# Drift past a fixed threshold: comments on the misread probability

**The statement under comment.** A phase-change cell is programmed to a level whose upper boundary is a fixed resistance $R_\mathrm{th}$. At a time $t\ge t_0$ after programming, the probability that the cell reads above this boundary is

$$P(t)=Q\!\left(\frac{d-m\,l}{\sqrt{s_0^2+s^2l^2}}\right),\qquad l=\ln\frac{t}{t_0},\qquad Q(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-u^2/2}\,du .$$

The premises are these.

1. Each cell drifts as $R(t)=R_0\,(t/t_0)^{\nu}$, with an exponent $\nu$ that stays constant in time for that cell.
2. The starting value $x_0=\ln(R_0/R_\mathrm{th})$ is Gaussian over the cells, with mean $-d$ and standard deviation $s_0>0$.
3. The exponent $\nu$ is Gaussian with mean $m$ and standard deviation $s>0$, and is independent of $x_0$.
4. The read adds no noise, $R_\mathrm{th}$ does not move, and a misread is the event $R(t)>R_\mathrm{th}$. Crossings of the level's lower boundary are not counted.

---

**On "distance below the threshold".** The distance $d$ is measured in natural logarithms, so the median starting resistance is $R_\mathrm{th}e^{-d}$. Taking the logarithm of premise 1 gives

$$x(t)=\ln\frac{R(t)}{R_\mathrm{th}}=x_0+\nu\,l ,$$

and a misread is the event $x(t)>0$.

With decadic logarithms, $d$, $s_0$ and $l$ are all divided by $\ln 10$, while $\nu$, $m$ and $s$ keep their values. The numerator and the denominator of the argument of $Q$ then shrink by the same factor, and $P$ is unchanged. Mixing a decadic $d$ with a natural $l$ breaks this cancellation.

---

**On "independent".** Fix $\nu$ first. By independence, the distribution of $x_0$ is the same for every value of $\nu$, so

$$P(t\,|\,\nu)=\Pr(x_0>-\nu l)=Q\!\left(\frac{-\nu l+d}{s_0}\right).$$

Now average over the exponent. Write $\nu=m+s\,v$, where $v$ has the standard normal density $\varphi(v)=e^{-v^2/2}/\sqrt{2\pi}$, and abbreviate $a=d-ml$ and $b=sl$. Then

$$P(t)=F(a),\qquad F(a)=\int_{-\infty}^{\infty}\varphi(v)\,Q\!\left(\frac{a-bv}{s_0}\right)dv .$$

---

**On "the average is again a Gaussian tail".** Differentiate $F$ with respect to $a$ at fixed $b$, using $Q'(z)=-\varphi(z)$:

$$F'(a)=-\frac{1}{s_0}\int_{-\infty}^{\infty}\varphi(v)\,\varphi\!\left(\frac{a-bv}{s_0}\right)dv .$$

The derivative may be taken under the integral because the differentiated integrand is bounded in magnitude by $\varphi(v)/(s_0\sqrt{2\pi})$, which is integrable and does not depend on $a$.

Set $\sigma^2=s_0^2+b^2$ and complete the square in the exponent:

$$v^2+\frac{(a-bv)^2}{s_0^2}=\frac{\sigma^2}{s_0^2}\left(v-\frac{ab}{\sigma^2}\right)^2+\frac{a^2}{\sigma^2}.$$

The coefficients of $v^2$ and $v$ agree by inspection. The constant term agrees because

$$\frac{a^2}{s_0^2}-\frac{a^2b^2}{s_0^2\sigma^2}=\frac{a^2(\sigma^2-b^2)}{s_0^2\sigma^2}=\frac{a^2}{\sigma^2}.$$

The remaining Gaussian integral over $v$ equals $\sqrt{2\pi}\,s_0/\sigma$. Therefore

$$F'(a)=-\frac{1}{s_0}\,\frac{1}{2\pi}\,\frac{\sqrt{2\pi}\,s_0}{\sigma}\,e^{-a^2/(2\sigma^2)}=-\frac{1}{\sigma}\,\varphi\!\left(\frac{a}{\sigma}\right).$$

As $a\to\infty$, the factor $Q$ in the integrand of $F$ tends to zero at each $v$ and stays below 1, so $F\to0$ by dominated convergence. Integration from $a$ to infinity gives

$$F(a)=\int_a^\infty\frac{1}{\sigma}\,\varphi\!\left(\frac{a'}{\sigma}\right)da'=Q\!\left(\frac{a}{\sigma}\right).$$

Restoring $a=d-ml$ and $\sigma^2=s_0^2+s^2l^2$ yields the stated $P(t)$.

---

**On "$l^2$, not $l$".** One exponent belongs to one cell for the whole interval, so the drift contributes the variance $\mathrm{Var}(\nu l)=s^2l^2$.

Suppose instead that the logarithmic time $l$ consisted of $n=l/\lambda$ pieces of fixed length $\lambda$, each with a fresh independent exponent of spread $s$. The variance would be $n\,s^2\lambda^2=s^2\lambda\,l$, which is linear in $l$.

---

**On "starting at $t_0$".** The reference time cannot be moved while independence is kept. Let $t_1$ lie between $t_0$ and $t$, and put $l_1=\ln(t_1/t_0)$. The value $x_1=x_0+\nu l_1$ has variance $s_0^2+s^2l_1^2$, and its covariance with $\nu$ is $s^2l_1$. Propagation from $t_1$ to $t$ gives

$$\mathrm{Var}\,x(t)=\left(s_0^2+s^2l_1^2\right)+2s^2l_1(l-l_1)+s^2(l-l_1)^2=s_0^2+s^2l^2 .$$

A restart at $t_1$ that treats $x_1$ and $\nu$ as independent drops the middle term, which is positive. As long as $d>ml$, the smaller variance enlarges the argument of $Q$, and the misread probability comes out too low.

---

**On "grows with time".** Let $d>0$ and $m>0$, and call the argument of $Q$ $z(l)$. The quotient rule gives

$$\frac{dz}{dl}=\frac{-m(s_0^2+s^2l^2)-(d-ml)s^2l}{(s_0^2+s^2l^2)^{3/2}}=-\frac{m s_0^2+d\,s^2l}{(s_0^2+s^2l^2)^{3/2}}<0 ,$$

since the terms in $ms^2l^2$ cancel. As $Q$ decreases with its argument, $P$ rises with time. It passes $1/2$ at $l=d/m$, where the mean of $x$ reaches the threshold.

For $l\to\infty$, $z\to-m/s$ and $P\to Q(-m/s)=1-Q(m/s)$. The limit lies below 1 because a fraction $Q(m/s)$ of the Gaussian exponents is negative, and those cells end up below the threshold.

---

**On "misread at $t$" against "misread at some time up to $t$".** For each cell, $x$ is linear in logarithmic time, so its maximum over the interval from $t_0$ to $t$ lies at an end. The cell has been above the threshold at some time if $x_0>0$ or $x(t)>0$. Hence

$$P_\mathrm{some}(t)=P(t)+\Pr\big(x_0>0,\;x_0+\nu l\le0\big).$$

The last event requires both $x_0>0$ and $\nu<0$. By independence,

$$0\le P_\mathrm{some}(t)-P(t)\le Q\!\left(\frac{d}{s_0}\right)Q\!\left(\frac{m}{s}\right).$$

---

**On the numbers: one day at an intermediate level.** Take a model cell in place of a Ge₂Sb₂Te₅ intermediate level. All its parameters are assumed: mean exponent $m=$ 0.05, exponent spread $s=$ 0.01, distance $d=$ 1.5, starting spread $s_0=$ 0.3 and reference time $t_0=$ 1 s. The read takes place after one day, $t=$ 86400 s.

| Quantity | Value |
|---|---|
| Logarithmic time $l$ | 11.37 |
| Mean drift $ml$ | 0.568 |
| Remaining distance $d-ml$ | 0.932 |
| Drift spread $sl$ | 0.114 |
| Total spread $\sigma$ | 0.321 |
| Argument $z=(d-ml)/\sigma$ | 2.90 |
| Misread probability $P=Q(z)$ | 0.00184 |

If every cell had the mean exponent, the probability would be $Q((d-ml)/s_0)=$ 9.50 × 10⁻⁴. The spread of exponents raises it by a factor of 1.94. Counting cells that were above the threshold at any time during the day adds at most 8.2 × 10⁻¹⁴ to $P$. For this model, the misread probability after one day is therefore 0.00184.

How much does the spread of exponents matter as the time since programming grows? The plot shows $P(t)$ for $s=$ 0.01, for twice that spread and for cells that all have the mean exponent, with $m=$ 0.05, $d=$ 1.5, $s_0=$ 0.3 and $t_0=$ 1 s held fixed. The three curves start together at $t_0$ and then separate, and the wider the spread, the higher the misread probability.

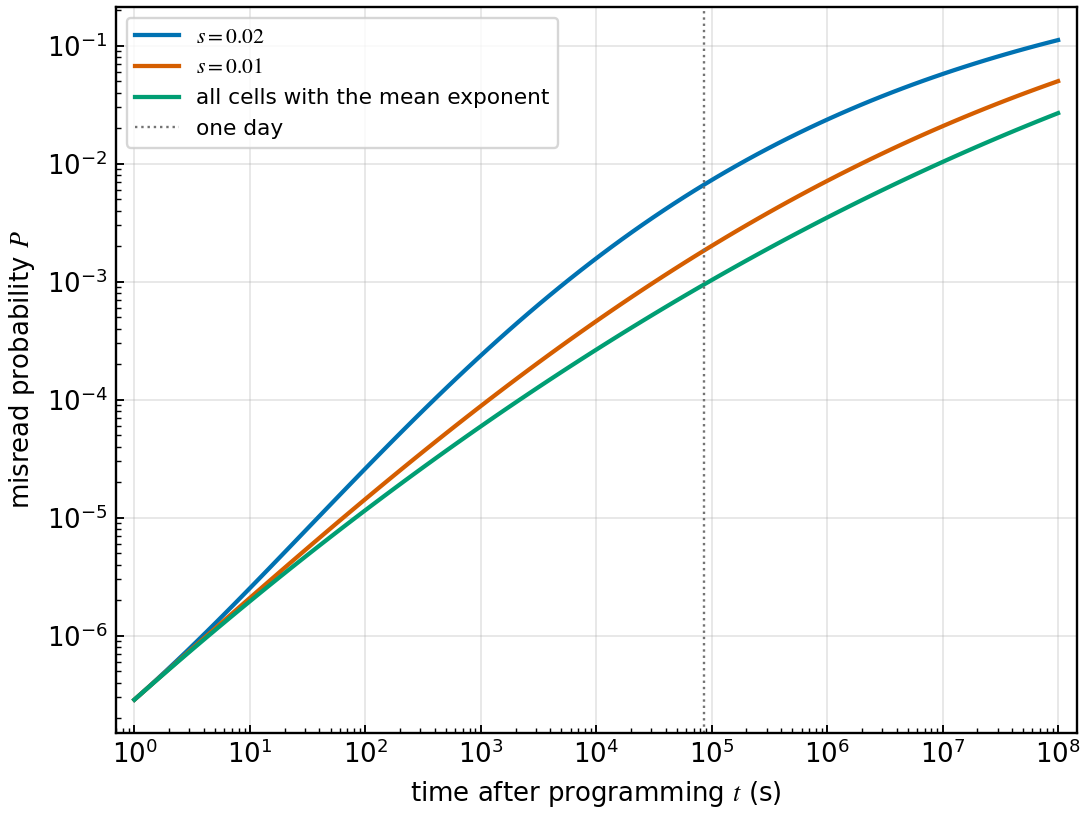

